Supply voltage of minimum heat per operation in subthreshold logic

RESULT

A logic block turns the energy

E(V) = C V² [a + b exp(−V/u)],  u = n k_B T/q,

into heat per operation. Here V is the supply voltage, C the total switched capacitance, a > 0 the activity and b > 0 the leakage-depth factor, both defined below. If and only if b > 2e³a, this function has a local minimum at a positive voltage, and it lies at

V_min = u [2 − W₋₁(−2ae²/b)].

W₋₁ is the lower real branch of the Lambert function. The derivation has three parts: the energy function from a circuit model, its stationary points, and the choice of branch.

1. PREMISES AND SYMBOLS

The block has M identical inverting stages. Each stage drives a constant capacitance c to ground, so C = M c. The symbol q is the positive elementary charge, T the absolute temperature and n the subthreshold slope factor. The premises are:

(P1) Node voltages swing fully between 0 and V.

(P2) The transistors are in the subthreshold regime, V < V_T, where V_T is the threshold voltage. N-type and p-type devices are matched. With gate drive V_G and drain-source voltage V, both taken as magnitudes, the current is

I = I₀ g(V) exp[(V_G − V_T)/u],  g(V) = 1 − exp(−qV/k_BT).

I₀ and V_T do not depend on V.

(P3) The delay of one stage is t_d = κ c V/I_on. I_on is the current at V_G = V, and the constant κ > 0 takes up the shape of the switching waveform.

(P4) Each stage leaks the current I_off, the current at V_G = 0, during the whole operation. This leakage adds to the charging current. Gate leakage, junction leakage and the direct current through both transistors during an edge are set to zero.

(P5) The next operation starts as soon as the previous one ends. One operation lasts D stage delays, T_op = D t_d.

(P6) The temperature is uniform and constant during an operation.

The activity a is the mean number of charging events per stage and operation.

2. FROM SUPPLY ENERGY TO HEAT

Charging one node from 0 to V takes the charge cV from the supply. The supply delivers it at the voltage V, so it gives the energy cV².

While the node is at the voltage v, the p-type transistor carries the voltage V − v. Its heat during charging is

∫₀^V (V − v) c dv = cV² − cV²/2 = cV²/2.

The other half, cV²/2, is stored on the node. It becomes heat in the n-type transistor when the node is discharged. One charge and one discharge together therefore produce the heat cV².

For a long sequence of operations, the stored energy stays between 0 and CV²/2. Its net change divided by the number of operations tends to zero. The mean heat per operation thus equals the mean energy drawn from the supply. With M stages and a charging events per stage, the switching part is

E_sw = a M c V² = a C V².

3. THE LEAKAGE PART

The M stages draw the leakage power M I_off V. Over one operation this gives

E_leak = M I_off V T_op.

By (P5) and (P3), T_op = D κ c V/I_on, hence

E_leak = M c V² D κ (I_off/I_on).

In the current ratio, I₀, g(V) and the threshold factor cancel:

I_off/I_on = exp(−V_T/u) / exp[(V − V_T)/u] = exp(−V/u).

With the definition b = D κ, the leakage part becomes

E_leak = b C V² exp(−V/u).

The name leakage-depth factor reflects this definition: b grows with the number D of stage delays during which the block leaks. The sum E_sw + E_leak is the energy function stated at the top.

The two parts respond differently to the supply. Lowering V reduces the charge moved per switching event, but it also lengthens the operation through the exponential fall of I_on. The stationary points follow from this competition.

4. STATIONARY POINTS

Measure the supply in units of u and the energy in units of C u²:

x = V/u,  f(x) = E/(C u²) = x² (a + b e⁻ˣ).

Since u and C u² are positive constants, E(V) and f(x) have their minima at corresponding points. The product rule gives

f′(x) = 2x(a + b e⁻ˣ) − x² b e⁻ˣ
      = x [2a − b(x − 2)e⁻ˣ].

For x > 0, the derivative vanishes exactly when

h(x) = 2a/b,  where h(x) = (x − 2)e⁻ˣ.

The right side is positive, so every stationary point has x > 2.

The number of solutions follows from the shape of h. Its derivative is

h′(x) = e⁻ˣ − (x − 2)e⁻ˣ = (3 − x)e⁻ˣ.

Thus h rises for x < 3 and falls for x > 3. Its largest value is h(3) = e⁻³. Also h(2) = 0, and h(x) tends to 0 from above as x → ∞. There are three cases:

• 2a/b > e⁻³: no solution. Then f′ > 0 for all x > 0, and the energy rises throughout.

• 2a/b = e⁻³: the single solution x = 3. On both sides of it h < 2a/b, so f′ > 0 on both sides. This point is a horizontal inflection, not a minimum.

• 2a/b < e⁻³: two solutions, x_top between 2 and 3, and x_min above 3.

A local minimum therefore requires the third case, which is the strict inequality b > 2e³a. The next section shows that this inequality is also sufficient.

5. WHICH SOLUTION IS THE MINIMUM

Let b > 2e³a. The sign of f′ is the sign of 2a/b − h(x), which gives

• 0 < x < x_top: h < 2a/b, so f rises.
• x_top < x < x_min: h > 2a/b, so f falls.
• x > x_min: h < 2a/b, so f rises again.

Hence x_top is a local maximum and x_min a local minimum. The second derivative confirms this. At a stationary point the bracket in f′ is zero, and only the derivative of the bracket contributes:

f″ = −x b h′(x) = b x (x − 3) e⁻ˣ.

This is positive for x > 3 and negative for 2 < x < 3.

The minimum is local because f(x) → 0 as x → 0. Since f rises from 0 to f(x_top), and f(x_top) > f(x_min), there is one point x₀ in 0 < x < x_top with f(x₀) = f(x_min). If the permitted supply range contains x_min and its lower end lies above x₀, then x_min gives the lowest energy in that range. The lower end itself is a requirement on the circuit's function and has to be supplied separately.

6. SOLVING WITH THE LAMBERT FUNCTION

The Lambert function W(y) is defined by W e^W = y. For −1/e < y < 0 it has two real values:

• the principal branch, −1 < W₀(y) < 0,
• the lower branch, W₋₁(y) < −1.

To bring the condition (x − 2)e⁻ˣ = 2a/b into this form, put w = 2 − x. Then x − 2 = −w and e⁻ˣ = e^(w−2), so

−w e^(w−2) = 2a/b.

Multiplication by −e² gives

w e^w = −2ae²/b.

Therefore w = W(−2ae²/b), and x = 2 − w. The argument is negative because a and b are positive. It exceeds −1/e when 2ae²/b < 1/e, which is again b > 2e³a.

The minimum has x > 3, hence w < −1, which selects the lower branch:

x_min = 2 − W₋₁(−2ae²/b),  V_min = u x_min.

The principal branch has −1 < w < 0. It gives 2 < x < 3 and so the local maximum,

x_top = 2 − W₀(−2ae²/b).

This completes the derivation.

7. CONSEQUENCES

Heat at the minimum. The stationary condition gives b exp(−x_min) = 2a/(x_min − 2). Inserting this in f yields

E_min = C u² x_min² [a + 2a/(x_min − 2)]
      = a C u² x_min³/(x_min − 2).

Leakage share. The ratio of the leakage part to the total is

[2a/(x_min − 2)] / [a x_min/(x_min − 2)] = 2/x_min.

Since x_min > 3, leakage supplies less than two thirds of the heat at the minimum.

Threshold voltage. V_T and I₀ occur neither in V_min nor in E_min. They cancelled in the current ratio. They do set the duration of an operation, and V_T limits the range through the premise V < V_T.

Activity and depth. Write r = b/a. The stationary condition is r = 2 exp(x_min)/(x_min − 2), so

d(ln r)/dx_min = 1 − 1/(x_min − 2) = (x_min − 3)/(x_min − 2).

Its inverse is

dV_min/d(ln r) = u (x_min − 2)/(x_min − 3) > 0.

A larger b at the same activity, or a lower activity at the same b, moves the minimum to a higher supply.

Temperature. Hold n, a, b and C fixed. Then x_min is fixed and u is proportional to T. It follows that V_min is proportional to T, E_min is proportional to T², and dV_min/dT = V_min/T. If self-heating raises the uniform temperature of the block, the supply of minimum heat per operation rises in the same proportion.

Heat per operation and heating power. The mean power is P = E/T_op. With T_op = b c V/I_on and C = M c,

P = M V [(a/b) I_on + I_off].

Under (P2), V, I_on and I_off all increase with V. The power therefore increases with V throughout the subthreshold range and has no minimum at V_min. Below V_min, down to V_top = u x_top, a lower supply gives less power but more heat per operation, because the operation lengthens faster than the power falls.

8. ILLUSTRATION: A RING OSCILLATOR CHAIN OF 50 STAGES

Take a model chain of M = 50 identical inverters closed into a ring. An even number of inverters returns an edge with its original polarity, so the feedback path must add one inversion to sustain the oscillation. This feedback element is assumed to have zero delay and a separate supply, and its heat is not counted.

One operation is one full oscillation period. A rising edge at the input passes the M stages in the time M t_d and returns inverted. The falling edge then needs another M t_d. During this period each node charges once and discharges once, so

a = 1,  D = 2M,  b = 2Mκ.

The condition b > 2e³a becomes Mκ > e³. With an assumed delay constant κ = 1, the smallest number of stages that gives a local minimum is 21. The chain has b = 100, above the bound 2e³a = 40.2.

The temperature is 330 K. The other model parameters are assumed:

• slope factor n = 1.4
• capacitance per stage c = 1 × 10⁻¹⁵ F
• threshold voltage V_T = 0.35 V
• current scale I₀ = 1 × 10⁻⁷ A

Step 1, voltage unit:
u = n k_B T/q = 39.8 mV.

Step 2, Lambert argument:
−2ae²/b = −0.1478.

Step 3, the two branches:
W₋₁ = −3.016, hence x_min = 5.016;
W₀ = −0.1763, hence x_top = 2.176.

Step 4, supply voltages:
V_min = 200 mV for the local minimum;
V_top = 86.6 mV for the local maximum.
V_min lies below V_T, as (P2) requires.

Step 5, heat per period at V_min:
E_min = a C u² x_min³/(x_min − 2) = 3.32 × 10⁻¹⁵ J.
Leakage supplies the share 2/x_min = 39.9 % of it.

Step 6, duration and power at V_min:
I_on = 2.29 × 10⁻⁹ A and t_d = 8.72 × 10⁻⁸ s.
The period is 2M t_d = 8.72 × 10⁻⁶ s, and the mean heating power of the chain is 3.80 × 10⁻¹⁰ W.

For comparison, at a supply of 0.3 V the same chain produces 4.74 × 10⁻¹⁵ J per period, which is 1.43 times E_min. On the low side, the model energy falls back to E_min at u x₀ = 44.2 mV. The local minimum is thus the lowest energy for any permitted supply range that contains V_min, starts above this voltage and stays below V_T.

The total heat per period dips to a local minimum at V_min = 200 mV, where the leakage part is falling and the switching part is rising. All three are plotted against the supply voltage in units of E_min, with M = 50, κ = 1, n = 1.4 and T = 330 K held fixed. The horizontal line at E_min meets the total again at u x₀, and below that voltage the model energy is lower than at the local minimum.

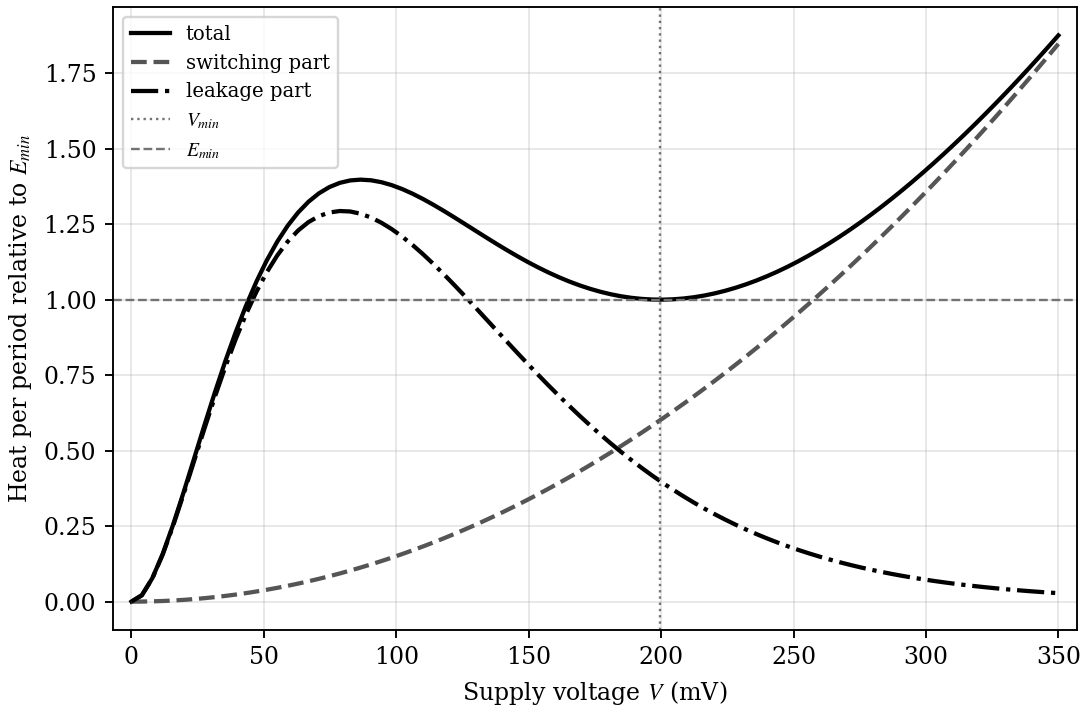

At the stated temperature, the minimum shifts by V_min/T = 0.605 mV per kelvin of uniform heating. These values belong to the model chain with its assumed parameters.